# Inferring the driving potential and injection barrier of a self-formed aluminium oxide

A Cu–Al film is held in oxygen at 473 K and forms an aluminium oxide layer of thickness $X$. The task is to infer from thickness readings the potential $V$ across the oxide and the barrier $W$ that an aluminium ion must cross to enter it.

## Model and conventions

The model has these premises:

- Injection of Al ions from the metal into the oxide limits growth, and jumps back are left out.
- The alloy keeps the density of ions ready to jump constant.
- $V>0$ is the magnitude of a constant potential difference that drives the ions outward. The oxide holds no space charge, so the field is $V/X$.
- The ion charge is $q=3e$. The distance from the ion's starting site to the barrier top, half a jump, is $s$.

The field lowers the barrier by $qsV/X$. With attempt frequency $\nu$, and with $\ell$ the oxide thickness added when every ready ion jumps once,

$$\frac{dX}{dt}=u\,e^{X_1/X},\qquad X_1=\frac{qsV}{kT},\qquad u=\ell\nu\,e^{-W/kT}.$$

The assumed parameters are $s$ = 0.2 nm, $\ell$ = 0.2 nm and $\nu$ = 10¹³ s⁻¹.

## Readings

The following readings are made for this exercise and rounded to the second decimal.

| Reading | Time (s) | Thickness (nm) |
|---|---|---|
| a | 60 | 0.90 |
| c | 3600 | 1.12 |
| b | 360000 | 1.49 |

Each thickness has an independent standard error $\sigma$ = 0.01 nm. Times and temperature are taken as exact. In addition, the thickness scale may be wrong by a common factor $1+f$, with $f$ = 5 %.

**Problem.** Find $X_1$, $u$, $V$ and $W$ from readings a and b, test the result on reading c, and carry the errors through.

## Step 1: integrate the growth law

With $X=0$ at $t=0$,

$$ut=\int_0^X e^{-X_1/x}\,dx .$$

Set $z=X_1/X$ and substitute $X_1/x=z+v$. Then

$$t=\frac{X^2}{uX_1}\,e^{-X_1/X}\,g(z),\qquad g(z)=\int_0^\infty\frac{e^{-v}}{(1+v/z)^2}\,dv .$$

Since $1-2a\le(1+a)^{-2}\le1$ for $a\ge0$, the factor obeys

$$1-\frac{2}{z}<g(z)<1 .$$

Hence $g\to1$ for $X\ll X_1$, which leaves the limiting growth time $t=[X^2/(uX_1)]\,e^{-X_1/X}$.

For evaluation, integration by parts gives

$$g(z)=z-z^2e^zE_1(z),\qquad E_1(z)=\int_z^\infty\frac{e^{-y}}{y}\,dy .$$

Multiplying the growth law by the growth time and by $-1/X^2$ gives the slope

$$\frac{d(1/X)}{d\ln t}=-\frac{g}{X_1}.$$

For $g\to1$, $1/X$ falls linearly with $\ln t$: this is inverse-logarithmic growth. The thickness has no finite ceiling, because the rate stays above $u$.

## Step 2: infer $X_1$ and $u$

The ratio of the two times removes $u$:

$$\ln\frac{t_b}{t_a}=2\ln\frac{X_b}{X_a}+X_1\left(\frac1{X_a}-\frac1{X_b}\right)+\ln\frac{g_b}{g_a}.$$

Dropping the last term gives the starting value $X_1$ = 17.5 nm. Solving the full equation gives

$X_1$ = 17.6 nm.

A straight line through $1/X$ against $\ln t$, with $g$ set to 1 in its slope, would give 19.8 nm. This is too large, because that line measures an average of $g/X_1$ with $g<1$.

Reading a then fixes

$$u=\frac{X_a^2}{X_1t_a}\,e^{-X_1/X_a}\,g_a,$$

which is 2.24 × 10⁻¹² nm/s.

## Step 3: convert to $V$ and $W$

$$V=\frac{kT\,X_1}{qs},\qquad W=kT\ln\frac{\ell\nu}{u}.$$

The results are $V$ = 1.20 V and $W$ = 2.25 eV. The readings determine the product $sV$; the split into $s$ and $V$ rests on the assumed $s$. Likewise, $W$ rests on the assumed product $\ell\nu$.

The picture of a barrier requires $qsV/X<W$, or $X>X_*=qsV/W$. Here $X_*$ = 0.319 nm, below all three readings. The integrand in Step 1 rises with $x$, so the part of the growth time below $X_*$ is less than $X_*/(\ell\nu)$ = 1.6 × 10⁻¹³ s. Starting the integral at $X_*$ instead of zero changes the calculated times by less than this.

## Step 4: propagate random thickness errors

Write $I(X,X_1)=ut$. The growth law gives

$$p\equiv\frac{\partial\ln I}{\partial X}=\frac{X_1}{X^2g}.$$

Scaling $X$ and $X_1$ by one factor scales $I$ by that factor. Euler's theorem for homogeneous functions therefore gives $X\,\partial I/\partial X+X_1\,\partial I/\partial X_1=I$, so

$$c\equiv-\frac{\partial\ln I}{\partial X_1}=\frac{1}{Xg}-\frac1{X_1}.$$

At fixed time, each reading used in the inference obeys, to first order,

$$p_i\,\delta X_i-c_i\,\delta X_1-\delta\ln u=0,\qquad i=a,b.$$

With $D=c_a-c_b$, the two equations yield

$$\delta X_1=\frac{p_a\,\delta X_a-p_b\,\delta X_b}{D},$$

$$\delta\ln u=\frac{c_a p_b\,\delta X_b-c_b p_a\,\delta X_a}{D}.$$

The denominator is positive. Indeed, $g/z=\int_0^\infty e^{-zw}(1+w)^{-2}dw$ falls with $z$, so $1/(Xg)=(z/g)/X_1$ is larger for the thinner film. The calculated $\ln(t_b/t_a)$ thus rises steadily with $X_1$, and the root in Step 2 is unique.

Independent errors add in quadrature:

$$\sigma_{X_1}=\frac{\sigma}{D}\sqrt{p_a^2+p_b^2},\qquad
\sigma_{\ln u}=\frac{\sigma}{D}\sqrt{(c_ap_b)^2+(c_bp_a)^2},$$

$$\sigma_V=\frac{kT}{qs}\,\sigma_{X_1},\qquad \sigma_W=kT\,\sigma_{\ln u}.$$

For these readings the thinner film contributes more to both errors. An error of 0.01 nm in $X_a$ alone moves $X_1$ by 0.54 nm; the same error in $X_b$ moves it by 0.21 nm in the opposite direction.

## Step 5: propagate the common scale error

If all thicknesses are multiplied by $1+f$, the scaling property shows that the same times are reproduced when $X_1$ and $u$ are also multiplied by $1+f$. With $s$, $\ell$ and $\nu$ fixed,

$$V\to(1+f)V,\qquad W\to W-kT\ln(1+f).$$

| Quantity | Inferred value | Random standard error | Shift for the factor $1+f$ |
|---|---|---|---|
| $X_1$ (nm) | 17.6 | 0.58 | 0.88 |
| $\ln[u/(\mathrm{nm/s})]$ | -26.83 | 0.46 | 0.049 |
| $V$ (V) | 1.20 | 0.039 | 0.060 |
| $W$ (eV) | 2.25 | 0.019 | −0.0020 |

The scale error moves $V$ by more than its random standard error. For $W$ the order is reversed, because the scale error shifts $\ln u$ by only 0.049, against a random standard error of 0.46.

## Step 6: test on the unused reading

Solving the growth-time formula for $X$ at $t_c$ predicts 1.11 nm, against the reading of 1.12 nm. The prediction carries the errors of readings a and b:

$$\delta X_c^{\rm pred}=\frac{c_c\,\delta X_1+\delta\ln u}{p_c}=w_a\,\delta X_a+w_b\,\delta X_b,$$

$$w_a=\frac{p_a(c_c-c_b)}{D\,p_c},\qquad w_b=\frac{p_b(c_a-c_c)}{D\,p_c}.$$

The difference between reading and prediction has standard error $\sigma\sqrt{1+w_a^2+w_b^2}$ = 0.013 nm. The observed difference is less than twice this value, so reading c is consistent with the model at that level.

Does the growth curve fixed by readings a and b also describe the unused reading c? The plot shows the calculated thickness against time on a logarithmic axis at 473 K, with $X_1$ = 17.6 nm and $u$ = 2.24 × 10⁻¹² nm/s held fixed. The curve passes through a and b by construction, and reading c lies close to it, slightly above.

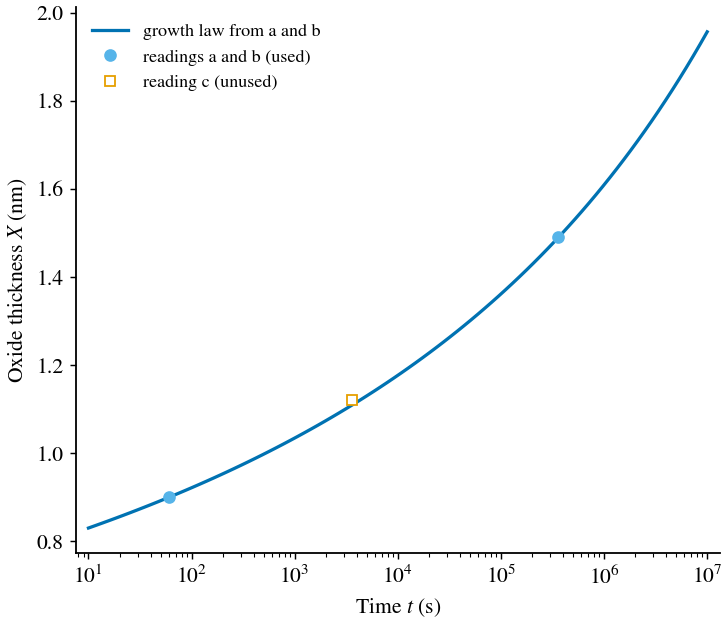

The inferred parameters also show the slow growth directly. Extending the last time tenfold raises the calculated thickness from 1.49 nm to 1.79 nm.